\section*{Vacancy drift and a sealed end: the unbounded line in Green's function reciprocity}

\textbf{Student.} I have the steady vacancy balance in a metal line as $Lc=f$, with
\begin{equation}
L=-D\frac{d^2}{dx^2}+v\frac{d}{dx}+\frac1\tau ,
\end{equation}
where $c$ is the full vacancy concentration, $f$ the production rate including thermal production, and $D>0$, $v$ and $\tau>0$ are constants. The Green's function obeys $LG(x,s)=\delta(x-s)$, with $L$ acting on $x$. On the line it is
\begin{equation}
G_0(x,s)=\frac{e^{a(x-s)-\gamma|x-s|}}{2D\gamma},\qquad a=\frac{v}{2D},\qquad \gamma^2=a^2+\frac{1}{D\tau}.
\end{equation}
Exchanging $x$ and $s$ has the same effect as reversing $v$. So the adjoint problem is the original one with the drift reversed, and I need not think about ends.

\textbf{Lecturer.} Your formula is right for $-\infty<x<\infty$. That unbounded domain is an assumption, and it enters twice. Start with the formula itself. Away from $s$, the solutions of $Lu=0$ are $e^{(a+\gamma)x}$ and $e^{(a-\gamma)x}$. Since $\tau>0$ gives $\gamma>|a|$, the first decays to the left and the second to the right. Requiring decay on both sides leaves one exponential on each side of $s$. Continuity and the jump
\begin{equation}
-D\left[\partial_xG\right]_{x=s^-}^{x=s^+}=1
\end{equation}
then fix the amplitude $1/(2D\gamma)$.

\textbf{Student.} And the second place?

\textbf{Lecturer.} Reciprocity. Let $L^\dagger=-D\,d^2/dx^2-v\,d/dx+1/\tau$. For real functions $u$ and $w$ on an interval from $y_1$ to $y_2$, integration by parts gives
\begin{equation}
\int_{y_1}^{y_2}\left(w\,Lu-u\,L^\dagger w\right)dy=\Big[D(uw'-wu')+v\,uw\Big]_{y_1}^{y_2}.
\end{equation}
The bracket is the bilinear concomitant. Put $u(y)=G(y,s)$ and $w(y)=G^\dagger(y,x)$, where $L^\dagger G^\dagger(y,x)=\delta(y-x)$. The left side becomes $G^\dagger(s,x)-G(x,s)$. Therefore
\begin{equation}
G(x,s)=G^\dagger(s,x)
\end{equation}
holds when the bracket vanishes. On the unbounded line the product $uw$ falls as $e^{-2\gamma|y|}$ at both ends, and so do the terms with derivatives. The bracket vanishes there without any further condition.

\textbf{Student.} Then give the line an end. What changes?

\textbf{Lecturer.} Put the end at $x=0$, keep the metal at $x>0$, and let the end be sealed to vacancies. Their flux in the positive direction is $vc-Dc'$, so the condition on $G$ is
\begin{equation}
D\,\partial_xG=vG\qquad\text{at }x=0.
\end{equation}
Now group the concomitant at the end as
\begin{equation}
D\,uw'+w\,(vu-Du')=D\,uw' .
\end{equation}
Since $u(0)$ is not fixed at zero, the adjoint function must satisfy $w'(0)=0$. The original problem has a zero-flux condition, and its adjoint has a zero-slope condition.

\textbf{Student.} I would have reversed $v$ in the end condition too, so that no adjoint vacancy crosses the end.

\textbf{Lecturer.} That would set $Dw'=-vw$ at $x=0$, and the concomitant would be $-v\,uw$ there. It does not vanish in general when $v\neq0$. We can measure the resulting error once we have the corrected kernel.

\textbf{Student.} Fine. I expect an image source of equal strength at $-s$.

\textbf{Lecturer.} Let the end condition decide the strength. Write $G=G_0+G_1$. The source is already carried by $G_0$, so $LG_1=0$ for $x>0$. Decay to the right leaves $G_1=B\,e^{(a-\gamma)x}$. Near the end, where $x<s$,
\begin{equation}
G_0=A\,e^{(a+\gamma)x},\qquad A=\frac{e^{-(a+\gamma)s}}{2D\gamma}.
\end{equation}
With $v=2Da$, the zero-flux condition reads
\begin{equation}
(a+\gamma)A+(a-\gamma)B=2a(A+B).
\end{equation}
Hence $(\gamma-a)A=(\gamma+a)B$, and the correction is
\begin{equation}
G_1(x,s)=\frac{R}{2D\gamma}\,e^{a(x-s)-\gamma(x+s)},\qquad R=\frac{\gamma-a}{\gamma+a}.
\end{equation}
The image has equal strength, $R=1$, when $v=0$. Drift toward the end means $v<0$ and gives $R>1$; drift away from it gives $R<1$.

\textbf{Student.} Does this kernel respect your zero-slope condition?

\textbf{Lecturer.} Differentiate $G_0+G_1$ with respect to $s$ at $s=0$, holding $x>0$. Apart from a common factor, the result is
\begin{equation}
(\gamma-a)-(\gamma+a)R=0 .
\end{equation}
So the second argument obeys the adjoint end condition. Reversing $v$ everywhere would replace $R$ by $1/R$ after the arguments are exchanged, and reciprocity would fail for $v\neq0$.

\textbf{Student.} You have added vacancies to the answer without adding a source. That looks suspicious.

\textbf{Lecturer.} Count them. Integrating $LG=\delta(x-s)$ over $x>0$ with no flux through the end gives
\begin{equation}
\int_0^\infty G(x,s)\,dx=\tau .
\end{equation}
The free kernel also integrates to $\tau$, but over the whole line. The fraction it places at $x<0$, where there is no metal, is
\begin{equation}
\frac1\tau\int_{-\infty}^0G_0\,dx=\frac{\gamma-a}{2\gamma}\,e^{-(\gamma+a)s}.
\end{equation}
Integrating $G_1/\tau$ over $x>0$ gives the same expression. The correction restores precisely the vacancies that the free kernel had put beyond the end.

\textbf{Student.} In an interconnect this may still be a tiny effect. Put numbers in.

\textbf{Lecturer.} Take a model metal line for vacancy electromigration in an aluminium interconnect. It is at $500\,\mathrm{K}$ and carries an electric field of magnitude $E=500\,\mathrm{V/m}$. I assume a vacancy diffusivity $D=10\,\mathrm{\mu m^2/s}$, a lifetime $\tau=10\,\mathrm{s}$ and an effective charge number $Z=5$. I also assume that the force, of size $ZeE$ with $e$ the elementary charge, points toward the sealed end. For dilute vacancies the Einstein relation gives
\begin{equation}
v=-\frac{D\,ZeE}{k_BT}=-0.580\,\mathrm{\mu m/s}.
\end{equation}
It follows that $1/\gamma=9.60\,\mathrm{\mu m}$ and $R=1.77$. These results belong to the model, not to aluminium as a material.

\textbf{Student.} Say the line is $50\,\mathrm{\mu m}$ long. That is $5.2$ times $1/\gamma$. Surely I may call it unbounded.

\textbf{Lecturer.} Look at the relative correction. Because $x+s-|x-s|=2\min(x,s)$,
\begin{equation}
\frac{G_1}{G_0}=R\,e^{-2\gamma d},\qquad d=\min(x,s).
\end{equation}
For the near end, the depth $d$ of whichever point lies closer to it sets the size. The length of the line does not appear. Reversing the force leaves $\gamma$ unchanged and turns $R$ into $1/R$, which gives the last column:

\begin{center}
\begin{tabular}{ccc}
\hline
$d$ ($\mathrm{\mu m}$) & $G_1/G_0$, drift toward end & $G_1/G_0$, drift away from end\\
\hline
$1$ & $1.44$ & $0.458$\\
$5$ & $0.626$ & $0.199$\\
$10$ & $0.221$ & $0.0703$\\
$20$ & $0.0275$ & $0.00876$\\
\hline
\end{tabular}
\end{center}

With drift toward the end, a source at $s=5\,\mathrm{\mu m}$ makes the free kernel place $43.9$ percent of its vacancies outside the metal. At the end itself, $d=0$, the corrected response is $1+R=2.77$ times the free one.

\textbf{Student.} And my habit of reversing $v$ in the end condition?

\textbf{Lecturer.} Put source and observation point both at $5\,\mathrm{\mu m}$, with drift toward the end. Your reversed problem returns
\begin{equation}
\frac{1+R^{-1}e^{-2\gamma s}}{1+R\,e^{-2\gamma s}}=0.738
\end{equation}
times the correct response. The differential operator is the right adjoint, but its end condition is wrong.

Position $x$ runs from the sealed end into the metal in the plot, which compares the correct response, your reversed problem with its arguments exchanged, and the free kernel. The source stays at $s=5\,\mathrm{\mu m}$, with $D=10\,\mathrm{\mu m^2/s}$, $\tau=10\,\mathrm{s}$ and $v=-0.580\,\mathrm{\mu m/s}$. The correct response is largest at the end itself, whereas the other two peak at the source and lie below it throughout the range shown.

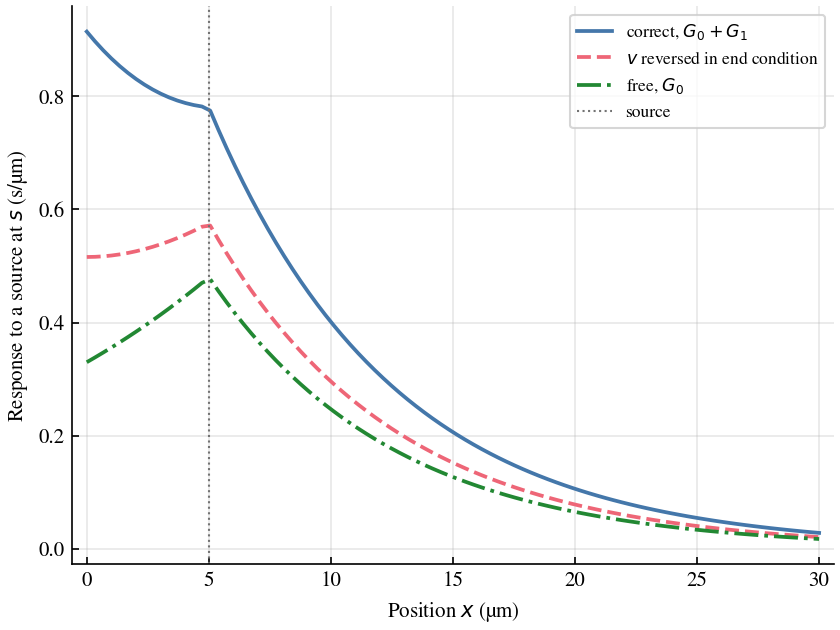

\textbf{Student.} One more objection. My line has two ends, and you have treated one.

\textbf{Lecturer.} Seal the other end at $x=\ell$ as well. There an exponential travelling right comes back with factor $1/R$, by the same zero-flux condition. A round trip therefore carries the factor $R\cdot R^{-1}e^{-2\gamma\ell}=e^{-2\gamma\ell}$. Summing the round trips as a geometric series gives
\begin{equation}
\begin{aligned}
G_\ell(x,s)={}&\frac{e^{a(x-s)}}{2D\gamma\,(1-e^{-2\gamma\ell})}
\Big[e^{-\gamma|x-s|}+R\,e^{-\gamma(x+s)}\\
&+R^{-1}e^{-\gamma(2\ell-x-s)}+e^{-\gamma(2\ell-|x-s|)}\Big].
\end{aligned}
\end{equation}
For fixed $x$ and $s$, letting $\ell\to\infty$ leaves $G_0+G_1$. In that sense $G_1$ is the first correction near the end at $x=0$. With $\ell=50\,\mathrm{\mu m}$ and $x=s=5\,\mathrm{\mu m}$, everything beyond $G_0+G_1$ adds $0.013$ percent of $G_0$. This is less than a thousandth of $G_1$.

\textbf{Student.} So when may I use the unbounded formula near a sealed end?

\textbf{Lecturer.} Choose a tolerance $\varepsilon<R$ for $G_1/G_0$. Both points must lie at least
\begin{equation}
d_\varepsilon=\frac{1}{2\gamma}\ln\frac{R}{\varepsilon}
\end{equation}
from the end. For $\varepsilon=5$ percent and drift toward the end, the model gives $d_\varepsilon=17.1\,\mathrm{\mu m}$. Closer than that, add $G_1$, and solve the adjoint problem with zero slope at the sealed end.